Plasticized diffusion in a resist film: the Fujita free-volume law

1. Premises and conventions

Consider an amorphous polymer film that contains a small-molecule additive, here called the solvent, at a uniform and constant temperature T. The solvent volume fraction is φ, with 0 ≤ φ < 1. The symbol D denotes the self-diffusion coefficient of the solvent, defined by the mean square displacement of a marked molecule relative to the polymer in a film of uniform composition:

⟨r²⟩ = 6Dt.   (1)

The coefficient that governs transport down a concentration gradient is a different quantity, derived from D in Section 6. Logarithms are natural, and D(0) is the limit of D for a trace of solvent in the dry polymer. The law for D(φ) rests on three premises.

Premise 1 (volumes). Each solvent molecule and each chain segment has a fixed occupied volume. The rest of the volume V of a sample is its free volume V_f, and f = V_f/V is the fractional free volume. At temperature T the dry polymer has f = f₀ and the pure solvent has f = f_s. Polymer and solvent mix without a change of total volume.

Premise 2 (sharing of free volume). A region of uniform composition consists of a large number N of cells, one for each solvent molecule or chain segment. The free volume is redistributed among the cells at no cost in energy, and all ways of sharing it are equally probable. Redistribution is complete between successive jump attempts of a molecule, so that f is fixed by the present local composition and not by the history of the film.

Premise 3 (jumps). A solvent molecule attempts to jump at a rate ν. An attempt succeeds if the free volume of its cell exceeds a threshold v*, and fails otherwise. A successful jump has length ℓ and a random direction, independent of earlier jumps. The quantities ν, ℓ and v* do not depend on φ.

Let v_c be the volume per molecule of the pure solvent. By convention, a segment is the length of chain that takes up the same volume v_c in the dry polymer. Since volumes add on mixing, the mean volume per cell is then V/N = v_c at every composition.

2. The probability of a sufficient opening

Let the cells hold free volumes v₁, v₂, …, v_N. These are non-negative and satisfy

v₁ + v₂ + … + v_N = V_f.   (2)

The allowed sets of values form a simplex of dimension N − 1. Every edge of this simplex is proportional to V_f, so its measure is C V_f^(N−1), where C depends on N but not on V_f. By Premise 2 the probability of any condition on the cell volumes is the measure of the part of the simplex that satisfies the condition, divided by the measure of the whole.

Let the marked molecule sit in cell 1, and impose the condition v₁ > v*, with v* < V_f. Put v₁′ = v₁ − v*. This shift preserves measure, and the variables v₁′, v₂, …, v_N are again non-negative, now with the sum V_f − v*. They fill a simplex of measure C(V_f − v*)^(N−1). The probability that an attempt succeeds is the ratio of the two measures:

P = (1 − v*/V_f)^(N−1).   (3)

The total free volume is V_f = fV = Nfv_c. Define the dimensionless threshold

B = v*/v_c,   (4)

which is independent of φ by Premise 3. Then v*/V_f = B/(Nf), and

ln P = (N − 1) ln[1 − B/(Nf)].

Now let N → ∞ at fixed f. The logarithm on the right is −B/(Nf) plus terms of order 1/N², so the product tends to −B/f, and

P = exp(−B/f).   (5)

The exponent B/f = v*/(fv_c) is the required opening divided by the mean free volume per cell.

3. From jumps to a diffusion coefficient

In a time t a molecule makes on average νt attempts. By Premise 2 each succeeds with probability P, independently of the others, so the mean number of jumps is νPt.

After n jumps s₁, …, s_n, each a vector of length ℓ, the displacement is r = s₁ + … + s_n. Its square contains n terms ℓ² and cross terms s_i·s_j with i ≠ j. The cross terms average to zero because the directions are random and independent. Averaging also over the number of jumps gives

⟨r²⟩ = νPtℓ².

Comparison with the definition (1), with P from (5), yields

D = A exp(−B/f),   A = νℓ²/6.   (6)

The prefactor A is the diffusion coefficient that the molecule would have if every attempt succeeded. Neither A nor B depends on φ, so the composition acts on D through f.

4. The free volume of the mixture

Mix a volume V_s of pure solvent with a volume V_p of dry polymer. By Premise 1 the mixture has the volume V = V_s + V_p, so that φ = V_s/V. The occupied volumes, (1 − f_s)V_s and (1 − f₀)V_p, are unchanged by mixing. Subtracting them from V leaves

V_f = f_s V_s + f₀V_p.

Division by V gives f = φf_s + (1 − φ)f₀, or

f = f₀ + βφ,   β = f_s − f₀.   (7)

The solvent is called a plasticizer when β > 0, that is, when it brings a larger fraction of free volume than the polymer has. We take β > 0 from here on.

5. The Fujita law

Write (6) at the composition φ and at zero solvent content, using (7):

ln D(φ) = ln A − B/(f₀ + βφ),
ln D(0) = ln A − B/f₀.

The prefactor is the same in both lines and cancels on subtraction:

ln[D(φ)/D(0)] = B[1/f₀ − 1/(f₀ + βφ)].

Over the common denominator f₀(f₀ + βφ), the numerator in the bracket is (f₀ + βφ) − f₀ = βφ. Hence

ln[D(φ)/D(0)] = Bβφ/[f₀(f₀ + βφ)].   (8)

This is the Fujita free-volume law. It holds at fixed temperature over the range of φ in which Premises 1 to 3 hold. Four consequences follow from it.

(a) Slope and curvature. Differentiating (8) once and twice gives

d ln D/dφ = Bβ/f²,   d² ln D/dφ² = −2Bβ²/f³.   (9)

The first derivative is positive and the second is negative. Each added increment of solvent raises D, and it does so by a smaller factor than the preceding increment of the same size. Read in the direction of drying, each increment removed lowers D by a larger factor than the one before.

(b) Two scales. Define

Λ = B/f₀,   φ_h = f₀/β.

Dividing the numerator and denominator of (8) by βf₀ gives

ln[D(φ)/D(0)] = Λφ/(φ_h + φ).   (10)

The right side stays below Λ, which restates that D cannot exceed A. It equals Λ/2 at φ = φ_h, the composition at which the solvent has doubled the fractional free volume. The tangent to (10) at φ = 0 defines the simple exponential law D = D(0) exp(Λφ/φ_h). The exponent of this law is larger than the right side of (10) by the factor 1 + φ/φ_h, so the two exponents agree in the limit φ/φ_h → 0.

(c) A linear form. For φ > 0 the reciprocal of (10) is

1/ln[D(φ)/D(0)] = 1/Λ + (φ_h/Λ)(1/φ).   (11)

The left side is thus a linear function of 1/φ, with intercept f₀/B and slope f₀²/(Bβ). Intercept and slope determine Λ and φ_h. They do not determine B, f₀ and β separately, because multiplying all three by a common factor leaves (8) unchanged.

(d) A second diffusing species. Let another small molecule, such as a photogenerated acid, be present at vanishing concentration, so that it leaves f unchanged. Let it obey Premise 3 with its own attempt rate, jump length and threshold, and hence its own constant B′. Its coefficient D′ satisfies (8) with B′ in place of B. The right side of (8) is proportional to B, and therefore

D′(φ)/D′(0) = [D(φ)/D(0)]^(B′/B).   (12)

Solvent left in the film speeds up this species as well, and the species that needs the larger opening gains the larger factor.

6. Transport in a drying film

To apply (8) to a bake, we need the solvent flux in a gradient. Let z be the height above the substrate, and let the composition depend on z and t. Three further premises specify the problem.

Premise 4 (mobility). The solvent drifts relative to the polymer under the force −∂μ/∂z, where μ is its chemical potential per molecule. Its mobility is given by the Einstein relation as D/(k_B T), with k_B the Boltzmann constant.

Premise 5 (mixing). The chemical potential has the Flory–Huggins form for long chains and zero interaction parameter, μ = μ° + k_B T(ln φ + 1 − φ), where μ° is the value for the pure solvent.

Premise 6 (bake). The film starts at a uniform composition φ_i and keeps its area as it shrinks. The substrate is impermeable. For t > 0 the gas above the film holds the free surface at φ = 0.

The volume of solvent that crosses unit area of polymer in unit time is φ times the drift velocity. Premise 5 gives φ dμ/dφ = k_B T(1 − φ), so this flux is

J = −φ[D/(k_B T)] ∂μ/∂z = −(1 − φ)D ∂φ/∂z.   (13)

The free surface moves as solvent leaves. To fix the boundaries, label each layer by the volume of polymer per unit area that lies beneath it, and measure the solvent content per unit volume of polymer:

ξ = ∫₀^z (1 − φ) dz′,   u = φ/(1 − φ).   (14)

The coordinate ξ runs from 0 at the substrate to the dry thickness L at the surface, at all times. A layer dξ holds the solvent volume u dξ per unit area. Since J is measured relative to the polymer, conservation of solvent reads ∂u/∂t = −∂J/∂ξ, with the time derivative taken at fixed ξ.

From (14), ∂/∂z = (1 − φ) ∂/∂ξ and dφ = (1 − φ)² du. Substituting both into (13) gives

J = −K ∂u/∂ξ,   K = (1 − φ)⁴ D(φ).   (15)

Of the four factors 1 − φ, one comes from the chemical potential, one from the change of coordinate and two from the change of concentration variable. Introduce the integral of K,

Ψ(u) = ∫₀^u K du′ = ∫₀^φ (1 − φ′)² D(φ′) dφ′.   (16)

Then J = −∂Ψ/∂ξ, and the drying problem is

∂u/∂t = ∂²Ψ/∂ξ²,   (17)

with ∂Ψ/∂ξ = 0 at ξ = 0, with u = 0 and hence Ψ = 0 at ξ = L, and with u = u_i = φ_i/(1 − φ_i) at t = 0.

The integral (16) can be done in terms of the exponential integrals E_n(x) = ∫₁^∞ exp(−xy) y^(−n) dy. They obey dE_n/dx = −E_(n−1) and nE_(n+1) + xE_n = exp(−x). With x = B/f these two relations give

d/df [f^(n+1) E_(n+2)(x)] = fⁿ[(n + 1)E_(n+2)(x) + xE_(n+1)(x)] = fⁿ exp(−B/f).

Change the variable in (16) to f, using dφ = df/β and 1 − φ = (f_s − f)/β. Expanding the square and integrating its three terms gives

Ψ = (A/β³)[G(f) − G(f₀)],
G(f) = f_s² f E₂(B/f) − 2f_s f² E₃(B/f) + f³ E₄(B/f).   (18)

7. Bounds on the solvent retained

Equation (17) is nonlinear, but a weighted mean of its solution can be enclosed between two bounds that need no more than quadratures. Since K is smooth and positive, the maximum principle for parabolic equations applies and gives 0 ≤ u ≤ u_i. We require that K increase over this range. By (9) and (15),

d ln K/dφ = Bβ/f² − 4/(1 − φ).

The right side falls as φ rises, so it is positive throughout the range if it is positive at φ_i. The requirement is therefore

Bβ/(f₀ + βφ_i)² > 4/(1 − φ_i).   (19)

Under this condition Ψ(u), whose derivative is K, is increasing and convex.

Upper bound. Put q = π/(2L), and define the weighted mean solvent content

m(t) = q ∫₀^L u cos(qξ) dξ.   (20)

The weight q cos(qξ) is non-negative and integrates to 1, so m(0) = u_i. Differentiate (20), insert (17) and integrate twice by parts:

dm/dt = q[(∂Ψ/∂ξ) cos(qξ) + qΨ sin(qξ)]₀^L − q³ ∫₀^L Ψ cos(qξ) dξ.

At the substrate ∂Ψ/∂ξ and the sine vanish. At the surface Ψ and the cosine vanish. The bracket is therefore zero, and dm/dt equals −q² times the weighted mean of Ψ. For a constant K this mean is Km, and m decays exponentially with the time constant

τ = 1/(q²K) = 4L²/(π²K).   (21)

For the convex Ψ of the plasticized film, Jensen's inequality states that the mean of Ψ is at least Ψ of the mean. Thus

dm/dt ≤ −q²Ψ(m).   (22)

Define b(t) as the solution of db/dt = −q²Ψ(b) with b(0) = u_i, and let φ_b = b/(1 + b) be the corresponding volume fraction. Separation of variables gives

t = (4L²/π²) ∫ dφ/[(1 − φ)²Ψ],   integrated from φ_b to φ_i.   (23)

Dividing (22) by Ψ(m) and integrating over time shows that the integral of du/Ψ from m to u_i is at least q²t. The same integral from b to u_i equals q²t. The integrand is positive, so m ≤ b.

Lower bound. Define a trial profile w(ξ, t) by

Ψ(w) = Ψ(b) cos(qξ).   (24)

It falls from w = b at the substrate to w = 0 at the surface. It meets both boundary conditions of (17), and at t = 0 it nowhere exceeds u_i. Differentiating (24) with respect to time gives

∂w/∂t = −q²Ψ(b) cos(qξ) K(b)/K(w).

Because w ≤ b and K increases, K(b)/K(w) ≥ 1. Hence

∂w/∂t ≤ −q²Ψ(b) cos(qξ) = ∂²Ψ(w)/∂ξ².

The trial profile starts no higher than the true one and is a subsolution of (17). The comparison principle for parabolic equations then gives w ≤ u at all later times. In particular, the solvent fraction at the substrate is at least φ_b.

The weighted mean of w, written m₋, is accordingly a lower bound on m. With θ = qξ it is the integral of w cos θ from 0 to π/2. Integrate by parts. The product w sin θ vanishes at both ends, which leaves the integral of sin θ over w from 0 to b. By (24), cos θ = Ψ(w)/Ψ(b), so

m₋ = ∫₀^b √(1 − [Ψ(w)/Ψ(b)]²) dw.   (25)

Express the means as volume fractions, φ_m = m/(1 + m) and φ₋ = m₋/(1 + m₋). This conversion preserves order, and the result is

φ₋ ≤ φ_m ≤ φ_b.   (26)

These bounds hold under Premises 1 to 6 and condition (19). By (23) they depend on time and thickness through t/L², so a film of twice the dry thickness takes four times as long to reach the same bounds.

8. Illustration: PGMEA leaving a methacrylate resist during soft bake

Take a model of a methacrylate resist cast from propylene glycol methyl ether acetate (PGMEA) and baked at constant temperature. Its assumed parameters at the bake temperature are f₀ = 0.025, β = 0.15, B = 0.8 and A = 10⁻⁷ m²/s, and its assumed initial solvent fraction is φ_i = 0.20. The dry thickness is L = 100 nm. All results below belong to this model and are not properties of a particular resist.

The parameters give f_s = 0.175, Λ = 32 and φ_h = 0.167. By (6) the dry film has D(0) = 0.00127 nm²/s. Equations (7) and (8) give the following values.

φ        f        ln[D(φ)/D(0)]        D (nm²/s)
0.05     0.0325     7.38     2.04
0.10     0.0400     12.00     206
0.15     0.0475     15.16     4850
0.20     0.0550     17.45     4.82 × 10⁴

At the start of the bake the solvent has raised the fractional free volume by a factor of 2.20, and it has raised D by a factor of 3.81 × 10⁷. The simple exponential law would give the exponent 38.4 in place of 17.5.

The solvent fraction φ runs from 0 to φ_i in the plot, which compares the exponents of the two laws at fixed Λ = 32 and φ_h = 0.167. The curves leave the origin with the same slope, but the Fujita law (10) bends below its tangent and has reached only Λ/2 at φ = φ_h. At that composition the simple exponential law already reaches Λ, and beyond it that law would make D exceed A, the value for which every attempt succeeds.

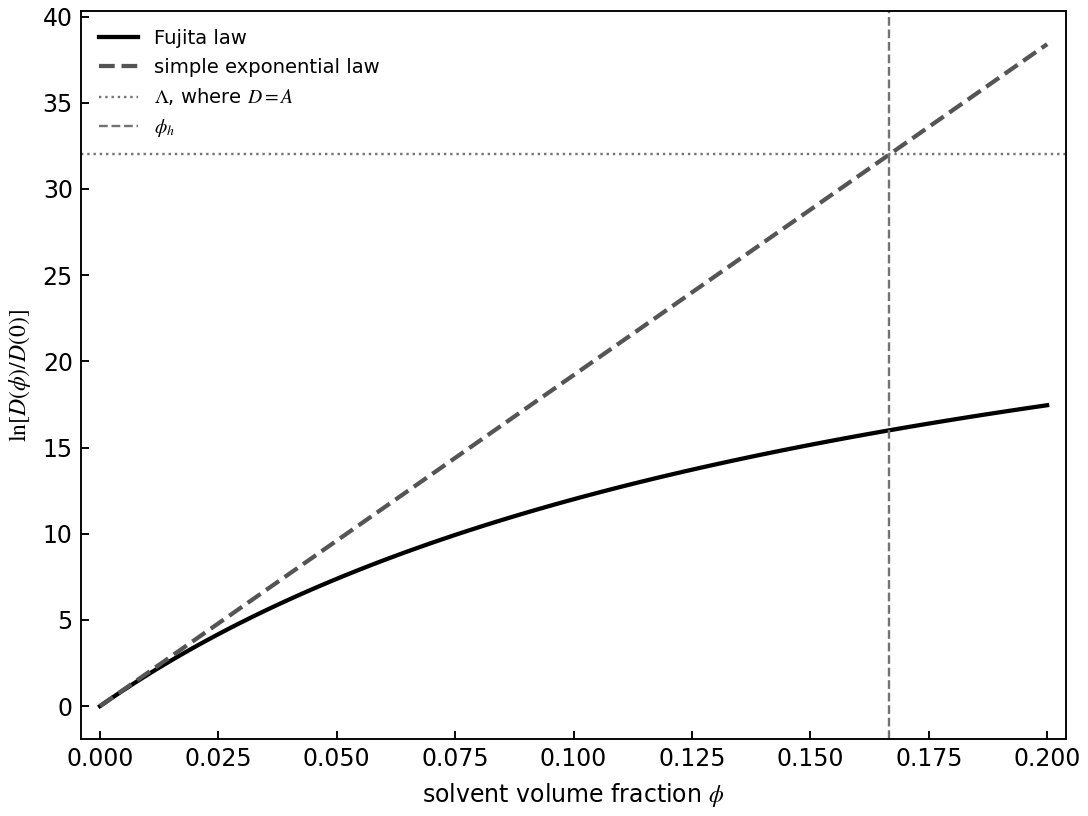

The left side of (19) is 39.7 and the right side is 5, so the condition is met and the bounds apply. For each bake time we solve (23) for φ_b, with Ψ from (18), and then evaluate (25).

t (s)      φ₋        φ_b        D(φ_b) (nm²/s)
6        0.123     0.127     1310
60       0.089     0.092     113
600      0.062     0.065     9.88

If K kept its initial value, (21) would give a time constant of 0.205 s, shorter than the shortest bake in the table. If K had the dry-film value D(0) throughout, the time constant would be 3.20 × 10⁶ s, longer than the longest. The plasticized film slows down as it dries: the relative decay rate of b is q²Ψ(b)/b, which is q² times the average of K over the range from 0 to b, and this average falls as b falls.

Measured by the weighted mean m, at least 42 percent of the initial solvent leaves in the first 6 s. After 60 s the mean solvent fraction φ_m lies between 0.089 and 0.092. Extending the bake to 600 s leaves in the film at least 65 percent of the solvent that was present at 60 s. Even then the solvent fraction at the substrate is at least 0.065, and by (8) the diffusion coefficient there is at least 7800 times that of the dry polymer.